# Reading probability from a line of weights

Six walkers of a model Monte Carlo population, total weight 7.5, are resampled into six copies of weight 1.25. Each sloping line is one comb tooth. A vertical cut at the drawn $u$ gives the new population.

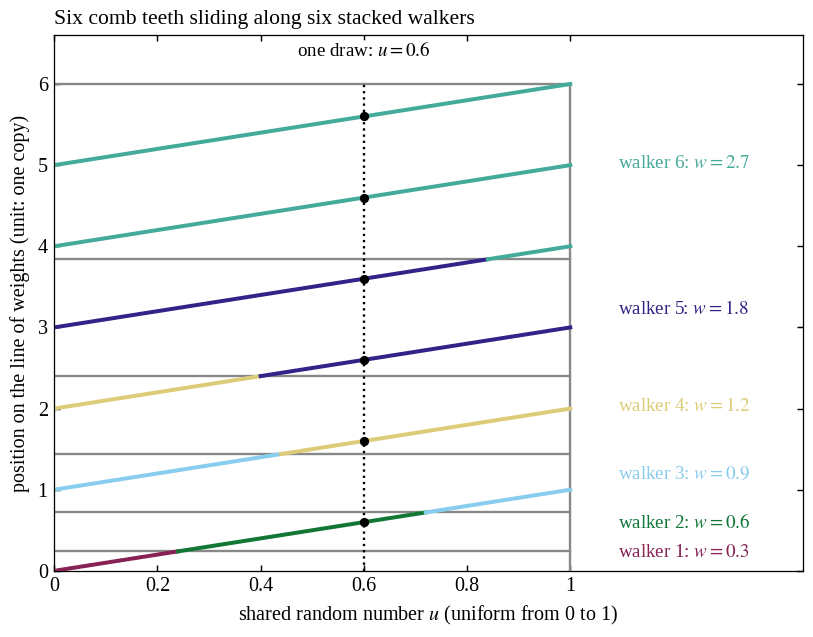

## One walker

**1. Light blue appears on two teeth. How likely is walker 3 to be copied?**

Project both light-blue pieces onto the horizontal axis. They do not overlap, so their widths add to the probability of one copy. Each tooth has slope 1, so this total width equals the height of the walker's band, $0.9/1.25 = 0.72$. A weight, measured vertically, has become a probability, measured horizontally.

**2. Which draws eliminate walker 4?**

Compare the $u$ at which yellow ends on the third tooth from the bottom with the $u$ at which it begins on the second. Only draws between them miss the walker. The width of that narrow window is its weight deficit in units of one copy: $(1.25 - 1.2)/1.25 = 0.04$.

## Two walkers

**3. Are the copy numbers $n_1$ and $n_3$ anticorrelated, as in multinomial resampling?**

No. Go straight up from any point on the dark-red segment: the next tooth is light blue. Whenever walker 1 survives, so does walker 3. The joint probability is therefore walker 1's full 0.24, and

$$\mathrm{Cov}(n_1,n_3)=0.24-0.24\times0.72=+0.067.$$

Six independent draws would give $-0.24\times0.72/6=-0.029$.

**4. Can that sign be reversed without changing a weight?**

Yes: stack walker 3 directly on walker 1, at the bottom. Their bands then fill $0.24+0.72=0.96$ of the first unit interval, which holds exactly one tooth. They can no longer survive together, and the covariance becomes $-0.24\times0.72=-0.173$. Each walker's own mean and variance stay the same, but the noise in a population average can change, because it also contains the covariances.